# Solution key: inductance and the threefold Elmore delay reduction

## Question

A uniform metal trace on an interposer has length $d$. Per unit length it has series resistance $r>0$, series inductance $l$ and shunt capacitance $c$. The totals are $R=rd$, $L=ld$ and $C=cd$. An ideal voltage source at $x=0$ steps from $0$ to $V_0$ at $t=0$, and a resistance $R_L$ terminates the trace at $x=d$. Current is positive towards the termination.

Let $y(t)$ be the output divided by its final value. The Elmore delay is the first moment of the normalised impulse response $\dot y$,

$$T=\int_0^\infty t\,\dot y\,dt=\int_0^\infty\left[1-y(t)\right]dt .$$

With $l=0$ the delay is

$$T_0=\frac{RC\,(3R_L+R)}{6\,(R_L+R)},$$

which falls from $RC/2$ at an open end to $RC/6$ at a short-circuit current receiver. The assumption under examination is $l=0$.

- **(a)** Derive $T$ with $l$ retained and identify the step at which $l=0$ enters. [7 marks]
- **(b)** Find the open-end and short-circuit delays and their ratio. [3 marks]
- **(c)** Find the first correction to the factor of three. [3 marks]
- **(d)** Evaluate the correction for a model trace. [4 marks]
- **(e)** Find how the correction depends on length. [3 marks]
- **(f)** Confirm the two limiting delays from the transfer functions. [5 marks]

**Premises.** The quantities $r$, $l$ and $c$ are independent of position, time and frequency. Shunt conductance is zero, the trace carries no charge or current before the step, and the time integrals below converge.

## Solution

### (a) The delay with inductance

The voltage $v(x,t)$ and current $i(x,t)$ obey

$$\frac{\partial v}{\partial x}=-ri-l\frac{\partial i}{\partial t},\qquad
\frac{\partial i}{\partial x}=-c\frac{\partial v}{\partial t}.$$

The assumption $l=0$ enters here: it deletes the voltage $l\,\partial i/\partial t$ from the first equation.

In the final state the current is the same at every $x$:

$$I_\infty=\frac{V_0}{R+R_L},\qquad
v_\infty(x)=V_0\left[1-\frac{x}{d}\,\frac{R}{R+R_L}\right].$$

Define the time-integrated deficits

$$D_v(x)=\int_0^\infty (v_\infty-v)\,dt,\qquad
D_i(x)=\int_0^\infty (I_\infty-i)\,dt .$$

Integrate the line equations over time. Since $v$ rises from $0$ to $v_\infty$ and $i$ from $0$ to $I_\infty$,

$$\frac{dD_i}{dx}=c\,v_\infty(x),\qquad
\frac{dD_v}{dx}=-r\,D_i+l\,I_\infty .$$

The ideal source gives $D_v(0)=0$. The termination obeys $v=R_Li$, so $D_v(d)=R_LD_i(d)$.

The first deficit equation gives

$$D_i(x)=D_i(d)-c\int_x^d v_\infty(x')\,dx'.$$

Insert this in the second equation and integrate from $0$ to $d$. Exchanging the order of the double integral leaves

$$(R+R_L)\,D_i(d)=rc\int_0^d x\,v_\infty(x)\,dx+L\,I_\infty .$$

The last term is the magnetic flux linkage of the final current. Division by $(R+R_L)I_\infty=V_0$ gives $T=D_i(d)/I_\infty$:

$$T=RC\left[\frac12-\frac{R}{3(R+R_L)}\right]+\frac{L}{R+R_L}.$$

Combining the terms in the bracket,

$$\boxed{T=\frac{RC\,(3R_L+R)}{6\,(R_L+R)}+\frac{L}{R+R_L}}$$

The first term is $T_0$. The correction is linear in $L$, and the first moment contains no higher power of $L$. For finite nonzero $R_L$, the output voltage and output current have the same normalised response and hence the same $T$.

*Marks: line equations and identification of the deleted term, 2; deficit equations, 2; boundary conditions, 1; integration and result, 2.*

### (b) The two limits

For an open end, $R_L\to\infty$. The final current vanishes, and so does the inductive term:

$$T_{\rm open}=\frac{RC}{2}.$$

For a short-circuit current receiver, $R_L=0$:

$$T_{\rm short}=\frac{RC}{6}+\frac{L}{R}.$$

Inductance therefore lengthens the first moment of the current-mode response and leaves that of the open-end response unchanged. With

$$\lambda=\frac{L}{R^2C}=\left(\frac{Z_0}{R}\right)^2,\qquad Z_0=\sqrt{\frac{L}{C}},$$

the reduction factor is

$$\boxed{\frac{T_{\rm open}}{T_{\rm short}}=\frac{3}{1+6\lambda}}$$

*Marks: each limit, 1; ratio, 1.*

### (c) First correction to the factor of three

Separating the terms up to first order in $\lambda$ gives

$$\frac{3}{1+6\lambda}=3-18\lambda+\frac{108\lambda^2}{1+6\lambda}.$$

The first correction is $-18\lambda$. The remainder is positive, so the first-order expression lies below the full ratio.

For a receiver of finite resistance, the inductive term divided by $T_0$ is

$$\frac{T-T_0}{T_0}=\frac{6\lambda}{1+3R_L/R}.$$

This fraction decreases as $R_L$ increases. At fixed $R$, $L$ and $C$, the short-circuit receiver has the largest relative correction.

*Marks: coefficient, 1; remainder and its sign, 1; finite-resistance fraction, 1.*

### (d) Size in a model interposer trace

Take a trace of length 10 mm. The assumed line parameters are $r=$ 30 Ω/mm, $c=$ 0.2 pF/mm and $l=$ 0.25 nH/mm. The results below belong to this model metal line.

The totals are $R=$ 300 Ω, $C=$ 2 pF and $L=$ 2.50 nH. Thus $Z_0=$ 35.4 Ω and $\lambda=$ 0.0139.

Here "RC-limited" means that the diffusive part $RC/6$ of the short-circuit delay exceeds the inductive part $L/R$, or $6\lambda<1$. The model satisfies this condition, with $6\lambda=$ 0.0833.

For comparison, include a receiver with an assumed input resistance of 50 Ω.

| Termination | $T_0$ (ps) | Inductive term (ps) | $T$ (ps) | $T_{\rm open}/T$ |
|---|---:|---:|---:|---:|
| Open end | 300 | 0 | 300 | 1 |
| Finite receiver | 129 | 7.14 | 136 | 2.21 |
| Short circuit | 100 | 8.33 | 108 | 2.77 |

The short-circuit delay rises by 8.33 % relative to its value at $l=0$. The reduction factor falls from 3 to 2.77. The first-order expression $3-18\lambda$ gives 2.75, and the remainder from part (c) is 0.019.

For the finite receiver, the reduction factor at $l=0$ is 2.33. Inductance lowers it to 2.21.

*Marks: totals and $\lambda$, 1; short-circuit delay, 1; reduction factor, 1; comparison with first order, 1.*

### (e) Dependence on length

At fixed $r$, $l$ and $c$, the diffusive part of the short-circuit delay is $rcd^2/6$. The inductive part is $l/r$, which is independent of $d$. They are equal at

$$d_*=\frac1r\sqrt{\frac{6l}{c}} .$$

Since $6\lambda=(d_*/d)^2$,

$$\frac{T_{\rm open}}{T_{\rm short}}=\frac{3}{1+(d_*/d)^2}.$$

For the model parameters, $d_*=$ 2.89 mm. At that length the factor is $3/2$.

| Length (mm) | Inductive part / diffusive part | Reduction factor |
|---:|---:|---:|
| 5 | 0.333 | 2.25 |
| 10 | 0.0833 | 2.77 |
| 20 | 0.0208 | 2.94 |

Doubling the length divides the relative correction by four. To keep the inductive part at or below one hundredth of the diffusive part, the length must satisfy $d\ge10d_*$, which is 28.9 mm for this model.

The reduction factor $T_{\rm open}/T_{\rm short}$ is plotted against the trace length $d$, with $r=$ 30 Ω/mm, $c=$ 0.2 pF/mm and $l=$ 0.25 nH/mm held fixed. It rises with length, passes through $3/2$ at $d_*$ and approaches the $l=0$ value of 3 from below on long traces.

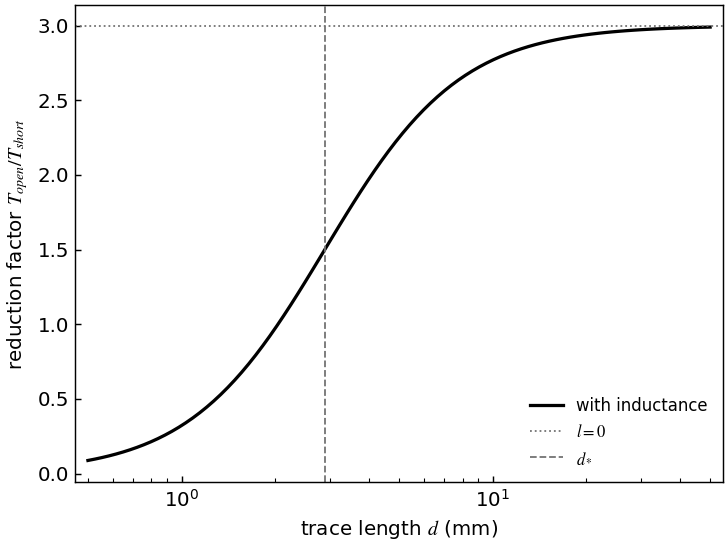

*Marks: crossover length, 1; ratio as a function of $d$, 1; numerical evaluation, 1.*

### (f) Confirmation from the transfer functions

Let $s$ be the Laplace variable and define

$$\theta^2=sC(R+sL).$$

The transformed line equations are

$$\frac{dV}{dx}=-(r+sl)I,\qquad \frac{dI}{dx}=-scV .$$

They give $d^2V/dx^2=(\theta/d)^2V$. For an open end, $I(d)=0$, so $V$ is proportional to $\cosh[\theta(1-x/d)]$. For a short circuit, $V(d)=0$, so $V$ is proportional to $\sinh[\theta(1-x/d)]$. The output transfer functions, normalised to 1 at $s=0$, are

$$H_{\rm open}=\frac{1}{\cosh\theta},\qquad
H_{\rm short}=\frac{R}{R+sL}\,\frac{\theta}{\sinh\theta}.$$

Because $H(s)=\int_0^\infty \dot y\,e^{-st}dt$ and $H(0)=1$, the delay is

$$T=-H'(0)=-\left.\frac{d\ln H}{ds}\right|_{s=0}.$$

The product expansions of the hyperbolic functions are

$$\cosh\theta=\prod_{n=1}^{\infty}\left[1+\frac{4\theta^2}{(2n-1)^2\pi^2}\right],\qquad
\frac{\sinh\theta}{\theta}=\prod_{n=1}^{\infty}\left[1+\frac{\theta^2}{n^2\pi^2}\right].$$

Near $s=0$, $\theta^2=sRC+s^2LC$. The inductance in $\theta^2$ is second order in $s$ and contributes nothing to the first derivative. Therefore

$$T_{\rm open}=RC\sum_{n=1}^{\infty}\frac{4}{(2n-1)^2\pi^2}=\frac{RC}{2},$$

$$T_{\rm short}=\frac{L}{R}+RC\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2}=\frac{L}{R}+\frac{RC}{6}.$$

The added $L/R$ comes from the factor $R/(R+sL)$. Its pole at $s=-R/L$ belongs to a spatially uniform current with zero voltage along the trace: the line equations then reduce to $l\,di/dt=-ri$, with decay time $l/r=L/R$. An open end requires zero current at $x=d$ and excludes this mode. The transfer functions thus reproduce both limits of part (a).

*Marks: transfer functions, 2; moment formula, 1; two sums, 1; origin of $L/R$, 1.*